\paragraph{What is minimised.}
Take a closed-shell Hartree--Fock determinant $\Phi$ with real orthonormal orbitals, and let every canonical virtual energy lie above every occupied one. The occupied orbitals $i,j,k$ are localised and have the Fock matrix $f_{ij}$; the virtual orbitals $a,b$ have the Fock matrix $F$. With spin-summed excitation operators $\hat E_{ai}$, the first-order function is $\frac12\sum\mathcal T^{ij}_{ab}\hat E_{ai}\hat E_{bj}\Phi$, where $\mathcal T^{ji}=(\mathcal T^{ij})^{\mathsf T}$. Put $\mathcal K^{ij}_{ab}=(ia|jb)$ in charge-density notation, $\langle X,Y\rangle=\operatorname{tr}X^{\mathsf T}Y$ and $\widetilde X=2X-X^{\mathsf T}$. Summed over ordered pairs, the Hylleraas functional is
\begin{equation}
J=\sum_{ij}\bigl\langle\widetilde{\mathcal T}^{ij},\,2\mathcal K^{ij}+(A\mathcal T)^{ij}\bigr\rangle ,
\end{equation}
\begin{equation}
(A\mathcal T)^{ij}=F\mathcal T^{ij}+\mathcal T^{ij}F-\sum_k\bigl(f_{ik}\mathcal T^{kj}+f_{kj}\mathcal T^{ik}\bigr).
\end{equation}

\paragraph{Why the stationary point is a minimum.}
The map $A$ is symmetric, and in canonical orbitals it is diagonal with the positive eigenvalues $\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j$. The tilde multiplies symmetric matrices by 1 and antisymmetric ones by 3, and it commutes with $A$. The quadratic part of $J$ is therefore positive definite, and $J$ has a single minimum on any linear space of amplitudes. Its variation is
\begin{equation}
\delta J=2\sum_{ij}\bigl\langle\delta\mathcal T^{ij},\widetilde{\mathcal R}^{ij}\bigr\rangle ,
\qquad \mathcal R^{ij}=\mathcal K^{ij}+(A\mathcal T)^{ij}.
\end{equation}

\paragraph{Where the overlaps enter.}
Give each pair its own virtual space, spanned by the orthonormal columns of $Q^{ij}=Q^{ji}$. Rotate these columns among themselves until $Q^{ij\mathsf T}FQ^{ij}$ is diagonal, with entries $e_a$ that depend on the pair. Restrict the amplitudes to $\mathcal T^{ij}=Q^{ij}T^{ij}Q^{ij\mathsf T}$, and define $K^{ij}=Q^{ij\mathsf T}\mathcal K^{ij}Q^{ij}$ and $R^{ij}=Q^{ij\mathsf T}\mathcal R^{ij}Q^{ij}$.

The pairs $ij$ and $ji$ contribute equally to $\delta J$, and $R^{ii}$ is symmetric like $\delta T^{ii}$, so stationarity requires $\widetilde R^{ij}=0$. Since $3X=2\widetilde X+\widetilde X^{\mathsf T}$, this is equivalent to $R^{ij}=0$. Projecting the amplitudes of another pair produces one factor $S^{ij,kl}=Q^{ij\mathsf T}Q^{kl}$ for each virtual index. With $S^{ij,ij}=\mathbf 1$, the local MP2 equations follow:
\begin{equation}\label{eq:local}
\begin{split}
R^{ij}_{ab}={}&K^{ij}_{ab}+(e_a+e_b-f_{ii}-f_{jj})\,T^{ij}_{ab}
-\sum_{k\ne i}f_{ik}\bigl[S^{ij,kj}T^{kj}S^{kj,ij}\bigr]_{ab}\\
&-\sum_{k\ne j}f_{kj}\bigl[S^{ij,ik}T^{ik}S^{ik,ij}\bigr]_{ab}=0 .
\end{split}
\end{equation}
Because $J=\sum_{ij}\langle\widetilde T^{ij},K^{ij}+R^{ij}\rangle$, its minimum is
\begin{equation}\label{eq:energy}
E=\sum_{ij}\bigl\langle\widetilde T^{ij},K^{ij}\bigr\rangle .
\end{equation}

\paragraph{Why the singular values are cosines.}
Multiplication by $Q^{kl}$ preserves length, and multiplication by $Q^{ij\mathsf T}$ cannot increase it. The singular values of $S^{ij,kl}$ thus lie in $[0,1]$. The singular vectors supply orthonormal bases of the two spaces in which the overlap is diagonal. Each singular value is then the scalar product of two unit vectors, the cosine of a principal angle; it equals 1 for a shared direction.

\paragraph{Why canonical MP2 returns.}
For complete spaces each $Q^{ij}$ is an orthogonal matrix, so $R^{ij}=0$ implies $\mathcal R^{ij}=0$. The functional is invariant under orthogonal transformations within the occupied and within the virtual orbitals. In canonical orbitals the solution is $\mathcal T^{ij}_{ab}=-\mathcal K^{ij}_{ab}/(\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j)$, which gives the canonical energy $E_{\rm can}$. Restricting a minimisation cannot lower its result, so $E\ge E_{\rm can}$.

\paragraph{The smallest model.}
The coupling terms need two occupied orbitals, and distinct nonempty pair spaces need two virtual ones. Linear H$_4$ with one $s$ function per atom and two equivalent bonds supplies bonding orbitals $1,2$ and antibonding orbitals $u_1,u_2$. The assumed Fock matrices of the model are $f_{11}=f_{22}=\varepsilon_o$, $f_{12}=f$ and $F=\varepsilon_v\mathbf 1$. In the two-electron integrals, products of orbitals from different bonds are set to zero. Two assumed parameters remain, $\kappa=(1u_1|1u_1)=(2u_2|2u_2)$ and $\lambda=(1u_1|2u_2)$:
\begin{equation}
\mathcal K^{11}=\begin{pmatrix}\kappa&0\\0&0\end{pmatrix},\quad
\mathcal K^{22}=\begin{pmatrix}0&0\\0&\kappa\end{pmatrix},\quad
\mathcal K^{12}=\begin{pmatrix}0&\lambda\\0&0\end{pmatrix}.
\end{equation}
Write $\Delta=2(\varepsilon_v-\varepsilon_o)$ and $D=\Delta^2-4f^2$. The premise on the orbital energies becomes $\Delta>2|f|$, which makes $D$ positive.

\paragraph{Case A: one virtual function per pair.}
Give pair 11 the function $u_1$, pair 22 the function $u_2$, and pair 12 the function $cu_1+su_2$, with $c=\cos\varphi$, $s=\sin\varphi$ and $|\varphi|\le\pi/2$. The overlaps are the numbers $S^{11,12}=c$ and $S^{22,12}=s$, with principal angles $|\varphi|$ and $\pi/2-|\varphi|$. For the amplitudes $t_1=T^{11}$, $t_2=T^{22}$ and $\tau=T^{12}=T^{21}$, Eq.~\eqref{eq:local} reads
\begin{equation}\label{eq:A}
\begin{aligned}
\kappa+\Delta t_1-2fc^2\tau&=0,\\
\kappa+\Delta t_2-2fs^2\tau&=0,\\
\lambda sc+\Delta\tau-f(c^2t_1+s^2t_2)&=0 .
\end{aligned}
\end{equation}
The factor 2 arises because both sums in Eq.~\eqref{eq:local} couple a diagonal pair to the interbond pair. Eliminating $t_1$ and $t_2$ gives
\begin{equation}
\tau=-\frac{\Delta\lambda sc+f\kappa}{\Delta^2-2f^2(c^4+s^4)} .
\end{equation}
Equation~\eqref{eq:energy} becomes $\kappa(t_1+t_2)+2\lambda sc\,\tau$, or
\begin{equation}\label{eq:EA}
E_A=-\frac{2\kappa^2}{\Delta}-\frac{2(\Delta\lambda sc+f\kappa)^2}{\Delta\,[\Delta^2-2f^2(c^4+s^4)]} .
\end{equation}
At $\varphi=0$ the projected integral $K^{12}$ vanishes, yet $\tau\ne0$ if $f\kappa\ne0$: the Fock coupling drives the interbond amplitude. The full residual retains the element $\mathcal R^{11}_{22}=-2fs^2\tau$, which lies outside the space of pair 11 and is not constrained.

\paragraph{Case B: rectangular overlaps.}
Now give pair 12 both virtual functions. Then $S^{11,12}=(1\;\;0)$ and $S^{22,12}=(0\;\;1)$, each with singular value 1, since the small spaces lie inside the large one. The equations are $\kappa+\Delta t_i-2fT^{12}_{ii}=0$ and $\mathcal K^{12}+\Delta T^{12}-f\operatorname{diag}(t_1,t_2)=\mathbf 0$. They give
\begin{equation}
t_1=t_2=t=-\frac{\kappa\Delta}{\Delta^2-2f^2},\qquad
T^{12}=\frac1\Delta\begin{pmatrix}ft&-\lambda\\0&ft\end{pmatrix},
\end{equation}
\begin{equation}
E_B=-\frac{2\kappa^2\Delta}{\Delta^2-2f^2}-\frac{4\lambda^2}{\Delta}.
\end{equation}
At $f=0$ the interbond energy is here $-4\lambda^2/\Delta$, against $-\lambda^2\sin^2 2\varphi/(2\Delta)$ in case A. A single function therefore recovers at most $1/8$ of it at $f=0$.

\paragraph{Case C: complete spaces.}
With the basis $u_1,u_2$ for every pair, all overlaps are unit matrices. Put $X=T^{11}+T^{22}$ and $Y=T^{12}+T^{21}$, and let $\sigma_x$ be the $2\times2$ matrix that exchanges $u_1$ and $u_2$. Adding the equations in pairs gives $\Delta X-2fY=-\kappa\mathbf 1$ and $\Delta Y-2fX=-\lambda\sigma_x$, so
\begin{equation}
X=-\frac{\Delta\kappa\mathbf 1+2f\lambda\sigma_x}{D},\qquad
Y=-\frac{2f\kappa\mathbf 1+\Delta\lambda\sigma_x}{D}.
\end{equation}
The amplitudes are $T^{ii}=(fY-\mathcal K^{ii})/\Delta$ and $T^{12}=(fX-\mathcal K^{12})/\Delta$. Their energy, $\kappa(T^{11}_{11}+T^{22}_{22})+2\lambda(2T^{12}_{12}-T^{12}_{21})$, is
\begin{equation}
E_C=-\frac{2\kappa^2(\Delta^2-2f^2)+4\lambda^2(\Delta^2-3f^2)}{\Delta D}.
\end{equation}

\paragraph{The canonical sum, for comparison.}
The canonical occupied orbitals $(|1\rangle\pm|2\rangle)/\sqrt2$ have energies $\varepsilon_o\pm f$. Their integral matrices are
\begin{equation}
\mathcal K^{\pm\pm}=\tfrac12(\kappa\mathbf 1\pm\lambda\sigma_x),\qquad
\mathcal K^{+-}=(\mathcal K^{-+})^{\mathsf T}=\frac12\begin{pmatrix}\kappa&-\lambda\\ \lambda&-\kappa\end{pmatrix},
\end{equation}
with denominators $\Delta\mp2f$ and $\Delta$, respectively. Hence
\begin{equation}
E_{\rm can}=-\frac{\kappa^2+\lambda^2}{2}\left(\frac1{\Delta-2f}+\frac1{\Delta+2f}\right)-\frac{\kappa^2+3\lambda^2}{\Delta}=E_C ,
\end{equation}
where the last equality follows over the common denominator $\Delta D$. The truncation error of case B is
\begin{equation}\label{eq:error}
E_B-E_{\rm can}=\frac{4f^2}{\Delta D}\left(\lambda^2+\frac{2\kappa^2f^2}{\Delta^2-2f^2}\right)\ge0 ,
\end{equation}
in agreement with the general bound.

\paragraph{Numbers.}
Assume the model values $\varepsilon_o=-15$ eV, $\varepsilon_v=17$ eV, $f=-2.5$ eV, $\kappa=4.5$ eV and $\lambda=-0.8$ eV. They give $\Delta=64$ eV, $E_{\rm can}=-674.82$ meV and the following local energies of the model.

\begin{center}
\begin{tabular}{lcccc}
Case & Independent amplitudes & Singular values of $S^{11,12}$ & $E$ (meV) & $E/E_{\rm can}$ (\%)\\
\hline
A, $\varphi=-\pi/4$ & 3 & $1/\sqrt2$ & $-634.39$ & 94.01\\
A, $\varphi=0$ & 3 & $1$ & $-633.78$ & 93.92\\
A, $\varphi=\pi/4$ & 3 & $1/\sqrt2$ & $-643.19$ & 95.31\\
B & 6 & $1$ & $-674.75$ & 99.99\\
C & 10 & $1,\ 1$ & $-674.82$ & 100.00
\end{tabular}
\end{center}

The amplitude spaces are nested, so $E_A\ge E_B\ge E_C$; Eq.~\eqref{eq:error} gives 0.067 meV for the last step. The choices $\varphi=\pm\pi/4$ have equal principal angles but different energies, because $\Delta\lambda sc$ and $f\kappa$ in Eq.~\eqref{eq:EA} add for one and partly cancel for the other.

The two minima of $E_A$ at $\varphi=\pm\pi/4$ have unequal depths when it is plotted against $\varphi$ for the model values, whereas the curve for $f=0$, with the other parameters unchanged, is symmetric. With $f=-2.5$ eV, even the best orientation, $\varphi=\pi/4$, leaves $E_A$ 31.6 meV above the line $E_{\rm can}$, from which $E_B$ could not be distinguished on this scale.

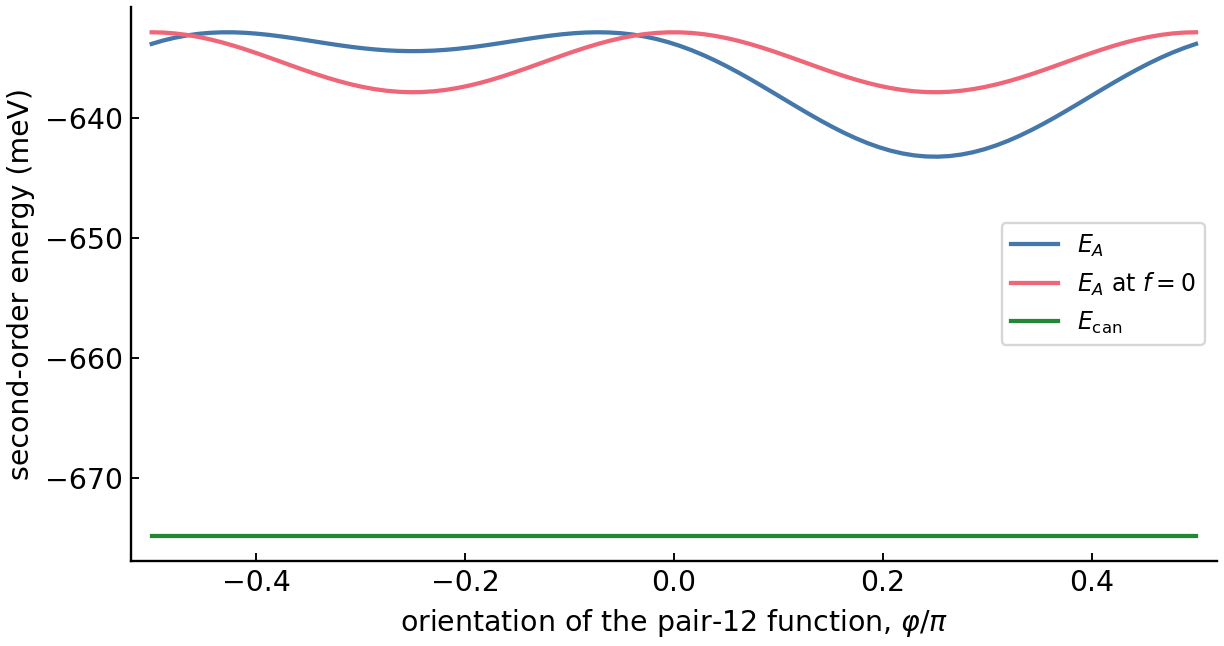

\paragraph{Why the overlaps cannot be replaced by 1.}
Set $\lambda=0$ and replace the factors $c^2$ and $s^2$ in Eq.~\eqref{eq:A} by 1. The altered equations give $t_1=t_2=-\kappa\Delta/D$ and the energy $E'=-2\kappa^2\Delta/D$. At $\lambda=0$, therefore,
\begin{equation}
E'-E_{\rm can}=-\frac{4\kappa^2f^2}{\Delta D},
\end{equation}
which is $-1.94$ meV with the other parameters unchanged. For $f\kappa\ne0$ this energy lies below the minimum of $J$ over all amplitudes, so dropping the overlaps destroys the variational bound.